# Minimum of superlattice conductivity versus period

## Premises and conventions

I consider heat flow along the stacking axis $x$ of a periodic structure with layers 1 and 2, thicknesses $d_1,d_2$ and period $D=d_1+d_2$. The minimum comes from two mechanisms: interference lowers the conductivity as $D$ grows, and attenuation within each layer raises it again. I want both from a single transfer matrix.

My premises are these.

1. Waves travel at normal incidence in identical, independent channels. Each channel has one acoustic branch with $\omega=v_i k$ in layer $i$, and the interfaces are abrupt and bonded.
2. Energy decays in both layers at the same frequency-independent rate $1/\tau$. The energy mean free path is $\ell_i=v_i\tau$. Amplitude decays half as fast as energy, so the layer wavevector is
$$k_i=\frac{\omega}{v_i}+\frac{i}{2\ell_i}=\frac{\omega+i/(2\tau)}{v_i}.\tag{1}$$
3. The layers have equal transit times, $d_i=v_i s$. Both then carry the same complex phase
$$\varphi=k_id_i=x_\omega+ia,\qquad x_\omega=\omega s,\qquad a=\frac{s}{2\tau}.$$
4. The mean free path of the superlattice at frequency $\omega$ is the energy decay length of its Bloch wave, $\Lambda=1/(2\,\mathrm{Im}K)$.

With $\bar v=(v_1+v_2)/2$ and $\bar\ell=\bar v\tau$, premise 3 gives $D=2\bar v s$ and $a=D/(4\bar\ell)$. So $a$ measures the period against the mean free path.

## From the layers to the Bloch wave

Let $M_i$ be the elastic modulus. Displacement $u$ and stress $M_iu'$ are continuous at an interface. In a layer $u''=-k_i^2u$, so the pair $(u,M_iu')$ is carried across it by
$$P_i=\begin{pmatrix}\cos k_id_i&\dfrac{\sin k_id_i}{M_ik_i}\\-M_ik_i\sin k_id_i&\cos k_id_i\end{pmatrix},\qquad \det P_i=1 .$$
The eigenvalues of $P_2P_1$ are therefore $e^{\pm iKD}$, and half the trace gives
$$\cos KD=\cos k_1d_1\cos k_2d_2-\frac12\left(\frac{M_1k_1}{M_2k_2}+\frac{M_2k_2}{M_1k_1}\right)\sin k_1d_1\sin k_2d_2.\tag{2}$$

By (1) the factor $\omega+i/(2\tau)$ cancels in the ratio $M_1k_1/(M_2k_2)$. With density $\rho_i=M_i/v_i^2$ the ratio equals $Z_1/Z_2$, where $Z_i=\rho_iv_i$ is real. I define
$$r=\frac{|Z_1-Z_2|}{Z_1+Z_2},\qquad t=\sqrt{1-r^2},$$
with $0<r<1$. Here $r$ is the reflection amplitude of one interface and $t^2=4Z_1Z_2/(Z_1+Z_2)^2$ is its energy transmission. The bracket in (2) satisfies
$$\frac12\left(\frac{Z_1}{Z_2}+\frac{Z_2}{Z_1}\right)=\frac{2}{t^2}-1 .$$
With equal phases, (2) becomes $\cos KD=1-2\sin^2\varphi/t^2$. Writing $\theta=KD/2$, I get
$$\boxed{\;\sin\theta=\frac{\sin\varphi}{t}\;}\tag{3}$$
with the root $\mathrm{Im}\,\theta>0$, a wave that decays forward.

Since $\mathrm{Im}K=2\,\mathrm{Im}\,\theta/D$ and $D=4a\bar\ell$, the mean free path in units of $\bar\ell$ is
$$f(x_\omega,a)=\frac{\Lambda}{\bar\ell}=\frac{a}{\mathrm{Im}\,\theta}.\tag{4}$$
For evaluation I put $z=\sin\varphi/t=\sin\theta$ and use $|1\pm\sin\theta|=\cosh\mathrm{Im}\,\theta\pm\sin\mathrm{Re}\,\theta$. Adding the two signs gives
$$\cosh\mathrm{Im}\,\theta=\tfrac12\left(|1+z|+|1-z|\right).$$

## Heat carried by the waves

For weak damping the linearised Boltzmann equation gives, per channel,
$$\kappa=\int\frac{dK}{2\pi}\,c\,v_g^2\tau=\frac1\pi\int_0^\infty c(\omega)\,v_g\tau\,d\omega,$$
where the first integral includes all bands and both signs of $K$. The mode heat capacity is
$$c=k_B\frac{X^2e^X}{(e^X-1)^2},\qquad X=\frac{\hbar\omega}{k_BT}.$$
To first order in $1/\tau$ inside a band, $K(\omega+i/2\tau)=K(\omega)+i/(2\tau v_g)$. Hence $1/(2\,\mathrm{Im}K)=v_g\tau$, and premise 4 agrees with the Boltzmann result. I use premise 4 at every damping and also inside the gaps:
$$\kappa=\frac1\pi\int_0^\infty c(\omega)\Lambda(\omega)\,d\omega .$$

The integral of $X^2e^X/(e^X-1)^2$ over $X$ is $\pi^2/3$. A uniform layer thus has
$$\kappa_i=B\ell_i,\qquad B=\frac{\pi k_B^2T}{3\hbar}.$$
With $\bar\kappa=B\bar\ell$ the superlattice has
$$\frac{\kappa}{\bar\kappa}=\langle f\rangle_T=\frac{3}{\pi^2}\int_0^\infty\frac{X^2e^X}{(e^X-1)^2}\,f\,dX.\tag{5}$$
The number of channels per cross-section cancels in this ratio.

## Two bounds from analyticity

The branch points of (3) lie at $\sin\varphi=\pm t$, which requires real $\varphi$. So $\theta$ is analytic for $\mathrm{Im}\,\varphi>0$. There $\mathrm{Im}\,\theta$ cannot vanish: if it did, $\sin\varphi$ would be real and between $-t$ and $t$, and $\varphi$ would be real.

For large $a$ the growing exponentials in (3) give $e^{-i\theta}\to e^{-i\varphi}/t$, that is
$$\theta\to\varphi+i\ln(1/t).\tag{6}$$
When $\varphi$ advances by $\pi$, $\sin\theta$ changes sign. The sign of $\mathrm{Im}\,\theta$ and the limit (6) leave $\theta\to\theta+\pi$ as the continuation. Hence $\theta-\varphi$ has period $\pi$ and is an analytic function of $e^{2i\varphi}$ inside the unit disc.

The first consequence follows from the mean-value property. The average over phase, marked by a bar, equals the value at the centre of the disc:
$$\overline{\mathrm{Im}\,\theta}=a+\ln(1/t)\qquad\text{for every }a>0.\tag{7}$$
The second follows from the minimum principle. The harmonic function $\mathrm{Im}\,\theta-a$ is non-negative at $a=0$, so it is non-negative for $a>0$. Thus $0<f\le1$, and $\kappa\le\bar\kappa$ at every period.

Because $1/y$ is convex for $y>0$, (7) also gives
$$\overline f\ge\frac{a}{a+\ln(1/t)} .$$
The next section identifies the right-hand side as the series-resistance value.

## Long periods: resistances in series

For $D\gg\bar\ell$, $a$ is large and (6) gives $\mathrm{Im}\,\theta=a+\ln(1/t)$ at every frequency, up to terms that vanish exponentially with $a$. Then
$$\Lambda=\frac{D}{4\,\mathrm{Im}\,\theta}=\frac{D}{4a+4\ln(1/t)} .$$
Here $4a=s/\tau+s/\tau=d_1/\ell_1+d_2/\ell_2$. Multiplying by $B$ gives
$$\boxed{\;\kappa=\frac{D}{d_1/\kappa_1+d_2/\kappa_2+2R},\qquad R=\frac{1}{B}\ln\frac1{t^2}\;}\tag{8}$$

So $R$ is the interface resistance per channel in this model. The logarithm arises because the energy transmissions of successive interfaces multiply along the decaying Bloch wave. Since $d_i$ is proportional to $D$, (8) rises with $D$ and tends to $\bar\kappa$.

## Short periods: the initial fall

For small $\varphi$, expanding (3) gives
$$\theta=\frac{\varphi}{t}+\frac{\varphi^3}{6t}\left(\frac1{t^2}-1\right)+\dots$$
With $\mathrm{Im}\,\varphi^3=3x_\omega^2a-a^3$ this yields
$$f=t\left[1-\frac12\left(\frac1{t^2}-1\right)\left(x_\omega^2-\frac{a^2}{3}\right)+\dots\right].$$
I may average this over the thermal spectrum. At frequencies where $\omega s$ is not small, the weight is exponentially small as $s\to0$, and $f$ is bounded by 1. Hence
$$\frac{\kappa}{\bar\kappa}=t\left[1-\frac{s^2}{2}\left(\frac1{t^2}-1\right)\left(\langle\omega^2\rangle_T-\frac1{12\tau^2}\right)+\dots\right],\tag{9}$$
$$\langle\omega^2\rangle_T=\frac{4\pi^2}{5}\left(\frac{k_BT}{\hbar}\right)^2 .$$

This settles the existence of a minimum. The curve starts at $t\bar\kappa$, falls at once if $\langle\omega^2\rangle_T\tau^2>1/12$, and ends at $\bar\kappa$, above its starting value. Since it is continuous, it has a minimum at a finite period.

## How far the coherent fall goes

Next I take $a\to0$ at fixed phase. By (3), real $\theta$ requires $|\sin x_\omega|<t$. Minigaps are centred at odd multiples of $\pi/2$ in $\omega s$, so more of them enter a fixed frequency range as $D$ grows. Inside a band
$$f=\frac{v_g}{\bar v}=\frac{dx_\omega}{d\theta}=\frac{t\cos\theta}{\sqrt{1-t^2\sin^2\theta}},\tag{10}$$
which vanishes at the band edges. In a gap $f\to0$.

For the phase average I change variable from $x_\omega$ to $\theta$, which supplies a second factor $dx_\omega/d\theta$:
$$\overline f=\frac2\pi\int_0^{\pi/2}\frac{t^2\cos^2\theta}{1-t^2\sin^2\theta}\,d\theta
=\frac2\pi\int_0^{\pi/2}\left[1-\frac{r^2}{1-t^2\sin^2\theta}\right]d\theta=1-r.\tag{11}$$
The last step uses $\int_0^{\pi/2}d\theta/(1-t^2\sin^2\theta)=\pi/(2r)$.

The fall therefore saturates. Adding gaps also makes each one narrower in frequency, and the phase average does not change. The floor lies below the starting value, because $(1-r)^2<(1-r)(1+r)=t^2$.

To see how the floor is approached, I expand $f$ in phase harmonics:
$$f(x_\omega,a)=f_0(a)+\sum_{n\ge1}f_n(a)\cos 2nx_\omega .$$
The thermal average of a cosine follows from an integration by parts:
$$\int_0^\infty\frac{(1-\cos bX)e^X}{(e^X-1)^2}dX=b\int_0^\infty\frac{\sin bX}{e^X-1}dX=\frac{\pi b}{2}\coth\pi b-\frac12 .$$
Two derivatives in $b$ supply the factor $X^2$. Dividing by $\pi^2/3$, I find
$$\langle\cos bX\rangle_T=W(\pi b),\qquad W(y)=\frac{3(y\coth y-1)}{\sinh^2y}.$$
For $\cos2nx_\omega$ the argument is $n\sigma$, where
$$\sigma=\frac{2\pi k_BTs}{\hbar}=\frac{\pi k_BT\,D}{\hbar\bar v}.$$
Therefore
$$\frac{\kappa}{\bar\kappa}=f_0(a)+\sum_{n\ge1}f_n(a)\,W(n\sigma).\tag{12}$$

For large $\sigma$ the first harmonic leads. In (10), $\cos2x_\omega=1-2t^2\sin^2\theta$. With $\beta=1-t^2\sin^2\theta$,
$$f_1(0)=\frac4\pi\int_0^{\pi/2}\left(1-\frac{r^2}{\beta}\right)(2\beta-1)\,d\theta=2r(1-r).\tag{13}$$
This is positive, so the floor is approached from above, as $W(\sigma)\simeq12(\sigma-1)e^{-2\sigma}$.

## The damping term and the position of the minimum

Damping lifts the floor. In a gap $\theta=\pi/2+i\eta$, with $\cosh\eta=\sin x_\omega/t$ for the gap around $\pi/2$. There $f=a/\eta$, which is linear in $a$. In a band $\mathrm{Im}\,\theta$ is odd in $a$, so the correction to $f$ is of order $a^2$. Near an edge $\theta$ varies as the square root of the distance. A strip of width $a$ with $f$ of order $\sqrt a$ then leaves a remainder of order $a^{3/2}$. Hence
$$f_0(a)=1-r+C\,a+O(a^{3/2}).$$
Substituting $\cos x_\omega=r\sin\psi$, for which $\sinh\eta=(r/t)\cos\psi$, gives
$$C=\frac2\pi\int_0^{\pi/2}\frac{r\cos\psi\;d\psi}{\sqrt{1-r^2\sin^2\psi}\;\operatorname{arsinh}(r\cos\psi/t)} .\tag{14}$$

Let $p=k_BT\tau/\hbar$, so that $a=\sigma/(4\pi p)$. For $\sigma\gg1$ and $a\ll r$ the curve is
$$\frac{\kappa}{\bar\kappa}\simeq1-r+2r(1-r)W(\sigma)+\frac{C\sigma}{4\pi p}.$$
Using $-W'(\sigma)\simeq12(2\sigma-3)e^{-2\sigma}$ and setting the derivative to zero, I obtain
$$\boxed{\;12(2\sigma-3)e^{-2\sigma}=\frac{C}{8\pi p\,r(1-r)},\qquad D_{\min}=\frac{\hbar\bar v}{\pi k_BT}\,\sigma\;}\tag{15}$$

The left side decreases with $\sigma$ for $\sigma>2$. A shorter mean free path lowers $p$, raises the right side and moves the minimum to a smaller period. The shift is logarithmic: for $p\to\infty$ the leading behaviour is $\sigma\simeq\frac12\ln p$. In this limit $D_{\min}/\bar\ell=\sigma/(\pi p)$ tends to zero. The minimum sits where the last of the coherent fall balances the first of the damping-induced rise, well before the series law (8) takes over.

## Illustration: graphene/hexagonal BN in-plane superlattice

I apply the model to stripes of graphene (layer 1) and hexagonal BN (layer 2) joined within one sheet, with heat flowing across the stripes at $T$ = 50 K. I assume a common cell area, so the impedance ratio is that of cell mass times sound speed. The atomic masses are 12.011 amu for C, 10.81 amu for B and 14.007 amu for N, with two atoms per cell. The assumed speeds are $v_1$ = 20 km/s and $v_2$ = 15 km/s, and the assumed mean free path is $\bar\ell$ = 500 nm.

These inputs give $r$ = 0.127, $t$ = 0.9919, $C$ = 0.997 and $p$ = 187. The coherent floor is $1-r$ = 0.873. By (8), the two interfaces of a period resist heat flow like a length $2R\bar\kappa$ = 16.2 nm of material with conductivity $\bar\kappa$.

I evaluate (5) with the full $f$ of (4), using the harmonics in (12) to fold the spectrum into one phase interval:

| $D$ (nm) | $\kappa/\bar\kappa$ |
|---|---|
| limit 0 | 0.992 |
| 2 | 0.907 |
| 4.6 (minimum) | 0.876 |
| 10 | 0.878 |
| 100 | 0.914 |
| 1000 | 0.984 |
| 5000 | 0.997 |

The condition (15) puts the minimum at 4.6 nm. In the last row the period is 10 times $\bar\ell$, and the series law (8) gives 0.997.

I then shorten the assumed mean free path and keep everything else:

| $\bar\ell$ (nm) | $D_{\min}$ (nm) |
|---|---|
| 500 | 4.6 |
| 100 | 3.8 |
| 20 | 3.0 |

The minimum moves to smaller periods as $\bar\ell$ shrinks, and in all three cases it lies below $\bar\ell$. For this model superlattice with $\bar\ell$ = 500 nm, the conductivity is lowest at a period of 4.6 nm, where it is 0.876 of $\bar\kappa$.

The balance behind (15), between the last of the coherent fall and the first of the damping-induced rise, is seen when $\kappa/\bar\kappa$ from the full $f$ is plotted against $D$ for the three mean free paths, with $T$ = 50 K and the speeds and masses held fixed. Each curve falls towards the coherent floor $1-r$, turns above it and rises towards 1. For shorter $\bar\ell$ the rise sets in earlier, so the minimum is shallower and lies at a smaller period.

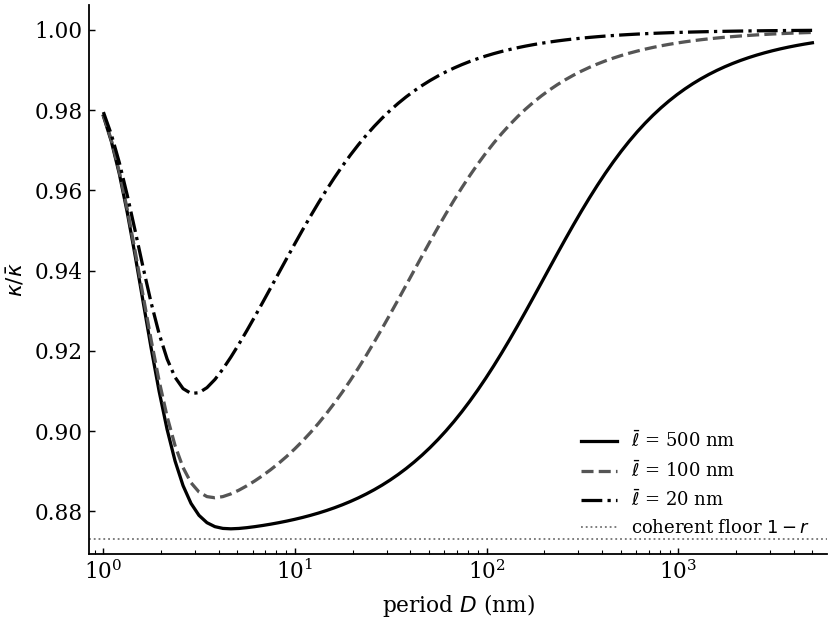

